# The zero-gap intercept of a circular contact structure

**Student:** I have a metal disc, a bare ring of semiconductor around it, and a second metal outside the ring. I measure the resistance for several ring widths and extrapolate to zero width. At zero width the two metals touch, so the intercept should be zero.

**Lecturer:** The intercept is the limit of $R(d)$ as the gap width $d$ tends to zero from above. For each $d>0$ the metals are separate, so all the current must leave the disc through its interface, enter the semiconductor, and climb into the outer metal through a second interface. Shrinking the gap removes the bare sheet between them and neither of those two crossings. I write $R(0)$ for this limit.

**Student:** Then state what you assume before you calculate anything.

**Lecturer:** These are the premises.

1. The semiconductor is a thin sheet of uniform sheet resistance $R_{sh}$, the same under the metals and in the gap. Its potential $V(s)$ depends on the distance $s$ from the centre alone.
2. Each metal is an equipotential: the disc, of radius $r$, at $V_1$, and the outer metal at $V_2$.
3. The interfaces are ohmic. The current density through them is the local voltage drop divided by the contact resistivity $\rho_c$, the same for both contacts.
4. The outer metal starts at radius $b=r+d$ and extends to infinity.
5. The current is steady, and no current leaves the sheet except through the metals.

The transfer length is $L_T=\sqrt{\rho_c/R_{sh}}$, and I abbreviate $x=r/L_T$. A total current $I$ flows outward, and $R=(V_1-V_2)/I$.

## The disc

**Student:** Start under the disc. What is the equation there?

**Lecturer:** Let $J(s)$ be the total current flowing outward in the sheet through the circle of radius $s$. Ohm's law for a sheet of width $2\pi s$ gives
$$J(s)=-\frac{2\pi s}{R_{sh}}\frac{dV}{ds}.$$
Under the disc define the interface drop $u=V_1-V$. Then $J=(2\pi s/R_{sh})\,u'$. The ring between $s$ and $s+ds$ receives the current $2\pi s\,ds\,u/\rho_c$ from the metal, so
$$\frac{dJ}{ds}=\frac{2\pi s\,u}{\rho_c}.$$
Inserting $J$ and dividing by $2\pi/R_{sh}$ gives
$$\frac{d}{ds}\left(s\frac{du}{ds}\right)=\frac{s\,u}{L_T^2}.$$
This is the modified Bessel equation of order zero in the variable $s/L_T$. Its general solution is $u=A\,I_0(s/L_T)+B\,K_0(s/L_T)$.

**Student:** You are about to drop $K_0$ because it diverges. Why can't the potential diverge at one point?

**Lecturer:** Use the current instead. Since $K_0'=-K_1$ and $zK_1(z)\to1$ as $z\to0$, the second term gives $J(s)\to-2\pi B/R_{sh}$ at the centre. That would be a finite current vanishing into a point, and premise 5 provides no such sink. Hence $B=0$.

With $I_0'=I_1$, the condition $J(r)=I$ reads
$$\frac{2\pi r}{R_{sh}L_T}A\,I_1(x)=I .$$
This fixes $A$, and the drop at the edge of the disc is
$$\frac{u(r)}{I}=\frac{R_{sh}}{2\pi x}\,\frac{I_0(x)}{I_1(x)}.$$

## The gap and the outer metal

**Student:** And the outer contact is the same thing with the other Bessel function?

**Lecturer:** The signs have to be followed through. Let $w=V-V_2$ for $s>b$. Now the sheet loses current to the metal:
$$J=-\frac{2\pi s}{R_{sh}}w',\qquad \frac{dJ}{ds}=-\frac{2\pi s\,w}{\rho_c}.$$
Both minus signs drop out, and $w$ obeys the same equation as $u$. The function $I_0$ grows without bound and would make $J$ grow as well, whereas all the current must have entered the metal by the time $s\to\infty$. So $w=C\,K_0(s/L_T)$. The condition $J(b)=I$ gives
$$\frac{2\pi b}{R_{sh}L_T}\,C\,K_1(b/L_T)=I,$$
and therefore
$$\frac{w(b)}{I}=\frac{R_{sh}L_T}{2\pi b}\,\frac{K_0(b/L_T)}{K_1(b/L_T)}.$$
In the gap $J=I$ is constant, and integrating $-dV/ds=IR_{sh}/(2\pi s)$ from $r$ to $b$ gives the drop $(IR_{sh}/2\pi)\ln(b/r)$. The sheet potential is continuous at both edges, so the three drops add:
$$R(d)=\frac{R_{sh}}{2\pi}\left[\ln\frac{b}{r}+\frac{L_T}{r}\frac{I_0(r/L_T)}{I_1(r/L_T)}+\frac{L_T}{b}\frac{K_0(b/L_T)}{K_1(b/L_T)}\right].$$

**Student:** You used potentials throughout. Does the heat come out right?

**Lecturer:** Test it on the disc. With $v=s/L_T$, the sheet dissipates $\int J^2R_{sh}\,ds/(2\pi s)$ and the interface $\int (u^2/\rho_c)\,2\pi s\,ds$. Inserting the solution, their sum divided by $I^2$ is
$$\frac{R_{sh}}{2\pi x^2I_1(x)^2}\int_0^x v\left[I_0(v)^2+I_1(v)^2\right]dv .$$
Because $I_1'=I_0-I_1/v$, the integrand is the derivative of $vI_0I_1$. The integral is $xI_0(x)I_1(x)$, and the result is the disc term found above.

## Closing the gap

**Student:** Now let $d$ go to zero. I get two Bessel ratios, which is hardly a compact formula.

**Lecturer:** All the functions are continuous at $b=r$ and $K_1$ has no zero for positive argument, so the limit is obtained by putting $b=r$. The logarithm vanishes:
$$R(0)=\frac{R_{sh}}{2\pi x}\left[\frac{I_0}{I_1}+\frac{K_0}{K_1}\right]=\frac{R_{sh}}{2\pi x}\,\frac{I_0K_1+I_1K_0}{I_1K_1},$$
with every function taken at $x$. The numerator is a Wronskian. Call it $W(x)$.

**Student:** I won't take its value on trust.

**Lecturer:** Use the four derivatives
$$I_0'=I_1,\quad K_0'=-K_1,\quad I_1'=I_0-\frac{I_1}{x},\quad K_1'=-K_0-\frac{K_1}{x}.$$
Then
$$W'=I_1K_1+I_0\left(-K_0-\frac{K_1}{x}\right)+\left(I_0-\frac{I_1}{x}\right)K_0-I_1K_1=-\frac{W}{x}.$$
So $(xW)'=W+xW'=0$, and $xW$ is a constant. As $x\to0$, $I_0\to1$ and $xK_1\to1$, while $xI_1K_0$ behaves as $x^2K_0/2$ and tends to zero because $K_0$ diverges logarithmically. The constant is 1, so $W=1/x$. This gives
$$\boxed{R(0)=\frac{R_{sh}}{2\pi x^2\,I_1(x)K_1(x)},\qquad x=\frac{r}{L_T}.}$$

**Student:** Give me a limit I can check in my head.

**Lecturer:** Take $x\to0$, a disc much smaller than the transfer length. There $I_1\to x/2$ and $K_1\to1/x$, so $I_1K_1\to1/2$ and
$$R(0)\to\frac{R_{sh}}{\pi x^2}=\frac{\rho_c}{\pi r^2}.$$
That is the resistance of an interface of area $\pi r^2$ carrying a uniform current density. The outer contact drops out: the ratio of its term to the disc term is $K_0I_1/(K_1I_0)$, which behaves as $x^2K_0/2$ and vanishes.

## Large discs and the cancellation

**Student:** For a large disc the edge looks straight. I would use the straight-edge formula and accept an error of relative order $L_T/r$.

**Lecturer:** First the straight-edge value. At distance $t$ under a metal with a straight edge of length $\ell$, the drop obeys $u''=u/L_T^2$, so it decays as $e^{-t/L_T}$. The current at the edge is $\ell\,u(0)/(R_{sh}L_T)$, and the contact has resistance $R_{sh}L_T/\ell$. Two such contacts with $\ell=2\pi r$ give $R_{sh}L_T/(\pi r)$.

Now the correction. Let $q=I_0/I_1$ and $p=K_0/K_1$. The derivatives listed above give
$$q'=1-q^2+\frac{q}{x},\qquad p'=p^2-1+\frac{p}{x}.$$
The large-argument expansions of $I_\nu$ and $K_\nu$ for real positive $x$ are a common prefactor, the same for orders 0 and 1, times a series in $1/x$ that starts with 1. So $q$ and $p$ each have an asymptotic series in $1/x$ that starts with 1.

**Student:** You want to differentiate those series term by term. An asymptotic series does not allow that in general.

**Lecturer:** Here the differential equation allows it. Its right side is built from $q$ and $1/x$, so $q'$ has an asymptotic power series too. A series for $q'$ may be integrated term by term from $x$ to infinity, and the result must be the series of $q$. Its coefficients are therefore those of the differentiated series. The same holds for $p$.

Insert $q=1+a/x+g/x^2+\dots$ and compare powers:
$$\frac1x:\quad 0=-2a+1,\qquad \frac1{x^2}:\quad -a=-2g-a^2+a .$$
So $a=1/2$ and $2g=2a-a^2=3/4$, which gives $g=3/8$. For $p=1+a'/x+g'/x^2+\dots$ the comparison is
$$\frac1x:\quad 0=2a'+1,\qquad \frac1{x^2}:\quad -a'=2g'+a'^2+a' ,$$
so $a'=-1/2$ and $g'=3/8$. Side by side:
$$\frac{I_0}{I_1}=1+\frac1{2x}+\frac3{8x^2}+\dots,\qquad \frac{K_0}{K_1}=1-\frac1{2x}+\frac3{8x^2}-\dots$$

**Student:** So each contact does have the first-order error I expected.

**Lecturer:** Yes, and the two errors have opposite signs. The sum is $2+3/(4x^2)+\dots$, and
$$R(0)=\frac{R_{sh}L_T}{\pi r}\left[1+\frac{3}{8x^2}+O\!\left(\frac1{x^4}\right)\right].$$

**Student:** You wrote $x^{-4}$ for the remainder. What happened to $x^{-3}$?

**Lecturer:** Replace $x$ by $-x$ in the series of $q$. The equation for $q$ then turns into the equation for $p$. At order $x^{-n}$ that equation fixes the $n$th coefficient through the lower ones, so the series starting with 1 is unique. The series of $p$ is the series of $q$ with $x$ replaced by $-x$. Every odd power cancels in the sum.

**Student:** That is algebra. Where is it in the geometry?

**Lecturer:** Measure the distance $t$ from the edge into each metal. For the disc $s=r-t$, for the outer metal $s=r+t$, and the equations become
$$u_{tt}-\frac{u_t}{r-t}=\frac{u}{L_T^2},\qquad w_{tt}+\frac{w_t}{r+t}=\frac{w}{L_T^2}.$$
Changing the sign of $r$ in the first gives the second. Moving inward, the current meets circles that shrink, and moving outward, circles that grow by the same amount. The two contacts are bent by equal and opposite curvatures, so the terms odd in the curvature $1/r$ cancel relative to the straight-edge value.

The disc term approaches its straight-edge value from above and the outer term from below, while their sum closes in on its own straight-edge value much faster than either as $x$ grows. Plotted against $x=r/L_T$ are the two terms, each divided by $R_{sh}L_T/(2\pi r)$, and $R(0)$ divided by $R_{sh}L_T/(\pi r)$, together with the approximation $1+3/(8x^2)$. These ratios depend on $x$ alone, so no other parameter has to be fixed.

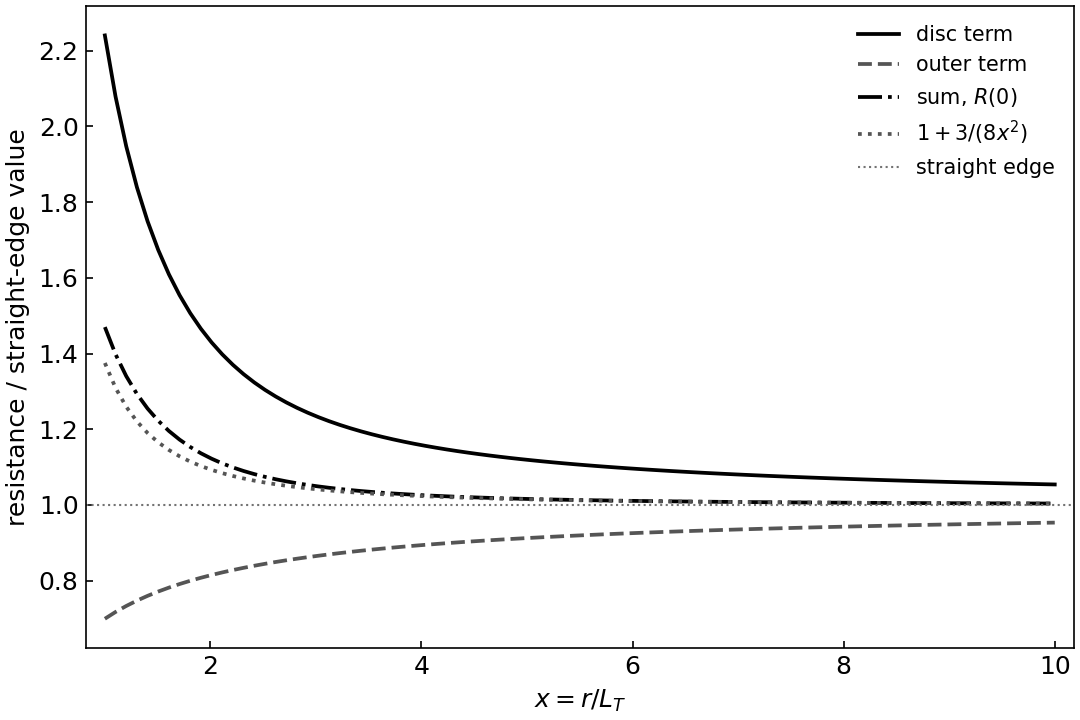

## Reading the intercept backwards

**Student:** In practice I have $R(0)$ and want $L_T$. Could two transfer lengths give the same intercept?

**Lecturer:** Not if $r$ and $R_{sh}$ are known. From $(xI_1)'=xI_0$ and $(xK_1)'=-xK_0$,
$$\frac{d}{dx}\left(x^2I_1K_1\right)=x^2\left(I_0K_1-I_1K_0\right).$$
The integral representations
$$I_0-I_1=\frac1\pi\int_0^\pi e^{x\cos\theta}(1-\cos\theta)\,d\theta,\qquad K_1-K_0=\int_0^\infty e^{-x\cosh t}(\cosh t-1)\,dt$$
are positive, so $I_0>I_1$ and $K_1>K_0$, and the derivative is positive. The product $x^2I_1K_1$ rises from zero, where it behaves as $x^2/2$, to infinity, where it behaves as $x/2$. Each positive value of $R(0)/R_{sh}$ therefore belongs to one $x$. Then $L_T=r/x$ and $\rho_c=R_{sh}L_T^2$.

**Student:** I would get $R_{sh}$ from the slope of the same plot, $R_{sh}/(2\pi r)$ near zero gap. The first-order terms cancel there too, I suppose.

**Lecturer:** They don't. With $y=b/L_T$, the outer term in the bracket of $R(d)$ is $p(y)/y$, and its derivative is
$$\frac{d}{dy}\frac{p}{y}=\frac{p^2-1+p/y}{y}-\frac{p}{y^2}=\frac{p^2-1}{y}.$$
The logarithm contributes $1/y$, and the disc term does not depend on $d$. Altogether
$$\frac{dR}{dd}=\frac{R_{sh}}{2\pi b}\left[\frac{K_0(b/L_T)}{K_1(b/L_T)}\right]^2 .$$
At $d=0$ the slope is $R_{sh}\,p(x)^2/(2\pi r)$, with $p^2=1-1/x+\dots$. Widening the gap also moves the outer contact to a longer edge, and that lowers the slope at first order in $1/x$. So $R_{sh}$ is the zero-gap slope times $2\pi r/p(x)^2$, not times $2\pi r$.

## A worked case

**Student:** Put numbers in. My discs have a radius of 50 µm and sit on p-type GaN.

**Lecturer:** I take a model p-type GaN layer with an assumed sheet resistance of 20000 Ω per square and an assumed transfer length of 20 µm. The results belong to this model. The contact resistivity it implies is $\rho_c=R_{sh}L_T^2$, which is 0.0800 Ω cm², and $x=r/L_T$ is 2.50.

| Quantity | Value |
|---|---|
| $I_1(x)K_1(x)$ | 0.186 |
| Disc term, $R_{sh}I_0/(2\pi xI_1)$ | 1660 Ω |
| Outer term, $R_{sh}K_0/(2\pi xK_1)$ | 1070 Ω |
| $R(0)$, closed form | 2739 Ω |
| Straight-edge value, $R_{sh}L_T/(\pi r)$ | 2546 Ω |
| Straight-edge value times $1+3/(8x^2)$ | 2699 Ω |

**Student:** The disc term and the outer term differ a lot, yet their sum is close to the straight-edge value.

**Lecturer:** That is the cancellation. Relative to half the straight-edge value, the disc term is higher by 30.7 percent and the outer term lower by 15.6 percent. The sum is higher by 7.55 percent. The second-order term accounts for 6 percent.

**Student:** And if I had used the straight-edge formula to read the intercept?

**Lecturer:** With the correct $R_{sh}$ you would have reported $L_T=\pi rR(0)/R_{sh}$, which is 21.5 µm. The contact resistivity goes as the square, so it would have come out as 0.0925 Ω cm², too high by 15.7 percent. Solving the closed form for $x$ returns 20 µm.

**Student:** And the slope at zero gap?

**Lecturer:** It is 0.712 times $R_{sh}/(2\pi r)$. Read as a straight-edge slope, it would give a sheet resistance of 1.42 × 10⁴ Ω per square instead of the assumed value. In this model the intercept is much less sensitive to the curvature than the slope: their relative deviations from the straight-edge values are 7.55 and 28.8 percent.